\section*{Minimum oxidant for carbon-free oxide from a diketonate: dropping the CO--H$_2$ assumption}

\subsection*{Statement}

One mole of precursor M(C$_c$H$_h$O$_o$)$_z$ and $N$ moles of O$_2$ give one mole of solid MO$_v$, a gas and possibly graphite. All amounts below are per mole of M. Let
\begin{equation}
A=zc,\qquad B=\frac{zh}{2},\qquad N_0=\frac{z(c-o)+v}{2},
\end{equation}
with $zo\ge v$ and $N_0>0$. If the gas holds carbon as CO alone and hydrogen as H$_2$ alone, $2N_0$ carbon atoms are left without added oxidant, and $N_0$ moles of O$_2$ remove them.

If CO$_2$, H$_2$O and CH$_4$ are admitted at equilibrium, the minimum oxidant becomes, to first order,
\begin{equation}
N_*=N_0+\Delta N,\qquad
\Delta N=\frac{\beta A^2+\omega AB-\mu B^2}{2(A+B)} .
\end{equation}
The three small parameters are
\begin{equation}
\beta=\frac{P}{p^\circ K_{\mathrm B}},\qquad
\omega=\frac{P}{p^\circ K_{\mathrm W}},\qquad
\mu=\frac{P K_{\mathrm M}}{p^\circ}.
\end{equation}
Here $P$ is the summed partial pressure of the five gas species, $p^\circ=$ 100~kPa, and the equilibrium constants belong to
\begin{align}
\mathrm{C+CO_2}&\rightleftharpoons \mathrm{2\,CO} & &(K_{\mathrm B}),\\
\mathrm{C+H_2O}&\rightleftharpoons \mathrm{CO+H_2} & &(K_{\mathrm W}),\\
\mathrm{C+2\,H_2}&\rightleftharpoons \mathrm{CH_4} & &(K_{\mathrm M}).
\end{align}
CO$_2$ and H$_2$O raise the oxidant demand, because they bind oxygen beyond one atom per carbon atom. CH$_4$ lowers it, because it carries carbon away without oxygen.

For ZrO$_2$ from Zr(acac)$_4$, with acac = C$_5$H$_7$O$_2$, the uncorrected result is 14 carbon atoms left and $N_0=7$. In the model evaluated below, at 1000~K and $P=$ 1~kPa, the correction is $\Delta N=$ 0.0522, or 0.75\,\% of $N_0$.

\subsection*{Premises}

The gas is ideal and contains CO, CO$_2$, H$_2$, H$_2$O and CH$_4$; an inert carrier may be present and is not counted in $P$. All of the metal ends as pure MO$_v$. Carbon, where it is deposited, is graphite at unit activity. Gas and solids are in equilibrium at fixed $T$ and $P$.

\subsection*{Where the assumption enters}

Let $m$ be the amount of graphite and $n_i$ the amounts of the gas species. The oxygen available to the gas is
\begin{equation}
G=zo-v+2N .
\end{equation}
The balances of carbon, hydrogen and oxygen are
\begin{align}
A&=m+n_{\mathrm{CO}}+n_{\mathrm{CO_2}}+n_{\mathrm{CH_4}},\\
B&=n_{\mathrm{H_2}}+n_{\mathrm{H_2O}}+2n_{\mathrm{CH_4}},\\
G&=n_{\mathrm{CO}}+2n_{\mathrm{CO_2}}+n_{\mathrm{H_2O}} .
\end{align}
Subtracting the third from the first, and using $A-G=2(N_0-N)$, gives
\begin{equation}
m=2(N_0-N)+n_{\mathrm{CO_2}}+n_{\mathrm{H_2O}}-n_{\mathrm{CH_4}} .
\end{equation}
The assumption enters here: it sets the last three terms to zero. Then $m=2N_0$ at $N=0$, and $m=0$ at $N=N_0$.

\subsection*{Derivation of the correction}

With graphite present, mass action fixes the minor species. If $x$ and $y$ are the mole fractions of CO and H$_2$ among the five species,
\begin{equation}
x_{\mathrm{CO_2}}=\beta x^2,\qquad
x_{\mathrm{H_2O}}=\omega xy,\qquad
x_{\mathrm{CH_4}}=\mu y^2 .
\end{equation}
At zeroth order in $\beta,\omega,\mu$ the balances give $n_{\mathrm{CO}}=G$ and $n_{\mathrm{H_2}}=B$, so that $x=G/(G+B)$ and $y=B/(G+B)$. Multiplying the minor mole fractions by the total amount $G+B$ yields, to first order,
\begin{equation}
m(N)=2(N_0-N)+\frac{\beta G^2+\omega GB-\mu B^2}{G+B}.
\end{equation}
For sufficiently small parameters the slope of $m$ stays close to $-2$ over a bounded range of $N$, so $m$ passes through zero once near $N_0$. Below this point graphite is present; above it the saturated balances would require negative $m$, so graphite is absent. The zero is therefore the minimum oxidant. In the first-order term $G$ may be replaced by its value at $N_0$, which is $A$. Setting $m=0$ then gives the stated $\Delta N$.

At $N=0$ the same formula has $G=zo-v$. The carbon left without oxidant is $2N_0+\Delta m$, with
\begin{equation}
\Delta m=\frac{\beta(zo-v)^2+\omega(zo-v)B-\mu B^2}{zo-v+B}.
\end{equation}
In general $\Delta m\ne2\Delta N$, since the added oxygen changes the gas in which the minor species form. The rule that the O$_2$ demand is half the carbon left thus fails at first order.

\subsection*{Size for zirconium dioxide from Zr(acac)$_4$}

Here $A=20$, $B=14$ and $zo-v=6$. The equilibrium constants follow from
\begin{equation}
K=\exp\!\left(-\frac{\Delta H-T\Delta S}{RT}\right),
\end{equation}
with assumed, temperature-independent reaction values:

\begin{center}
\begin{tabular}{lcc}
Constant & $\Delta H$ (kJ/mol) & $\Delta S$ (J/(mol\,K))\\ \hline
$K_{\mathrm B}$ & 170 & 175\\
$K_{\mathrm W}$ & 135 & 140\\
$K_{\mathrm M}$ & $-90$ & $-110$
\end{tabular}
\end{center}

The numbers that follow are results of this model. At 1000~K and 1~kPa the parameters $\beta$, $\omega$ and $\mu$ are 0.548\,\%, 0.548\,\% and 0.090\,\%. The contributions to $\Delta N$ are $+$0.0322 from CO$_2$, $+$0.0226 from H$_2$O and $-$0.0026 from CH$_4$.

The first-order result can be checked against the full balances at $m=0$:
\begin{gather}
x+y+\beta x^2+\omega xy+\mu y^2=1,\\
B\,(x+\beta x^2+\mu y^2)=A\,(y+\omega xy+2\mu y^2),\\
N_*=N_0+\frac A2\,
\frac{\beta x^2+\omega xy-\mu y^2}{x+\beta x^2+\mu y^2}.
\end{gather}
The first two equations determine $x$ and $y$; the third gives the oxidant. At $P=$ 1~kPa:

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $\Delta N$, first order & $N_0+\Delta N$ & $N_*$, full balances\\ \hline
900 & 0.4410 & 7.4410 & 7.4162\\
1000 & 0.0522 & 7.0522 & 7.0519\\
1100 & 0.0092 & 7.0092 & 7.0092
\end{tabular}
\end{center}

All three parameters fall with rising temperature at fixed pressure, because the first two reactions are endothermic and the third is exothermic. They are proportional to $P$, and so is $\Delta N$. A first-order correction equal to a fraction $f$ of $N_0$ is therefore reached at
\begin{equation}
P_f=\frac{fN_0}{\Delta N/P}.
\end{equation}
For $f=$ 1\,\% at 1000~K this pressure is 1.34 kPa.

How far does the proportionality to $P$ hold before the first-order correction departs from the full balances? The plot compares $\Delta N$ with $N_*-N_0$ from the full balances for Zr(acac)$_4$ as $P$ varies at a fixed temperature of 1000~K. The two nearly coincide at low pressure, but the full result bends below the straight line as $P$ rises, so the first-order formula increasingly overestimates the extra oxidant.

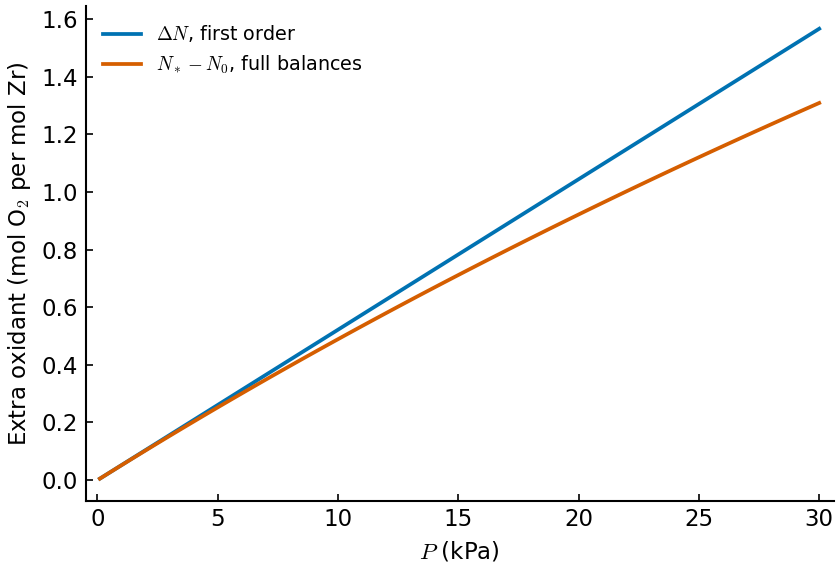

Without added oxidant, the correction to the carbon left at 1000~K and 1~kPa is $\Delta m=$ 0.0240. Half of it, 0.0120, is smaller than $\Delta N=$ 0.0522. An oxidant supply set to half the equilibrium carbon residue would therefore fall short of the first-order minimum by 0.0402 moles of O$_2$ per mole of Zr.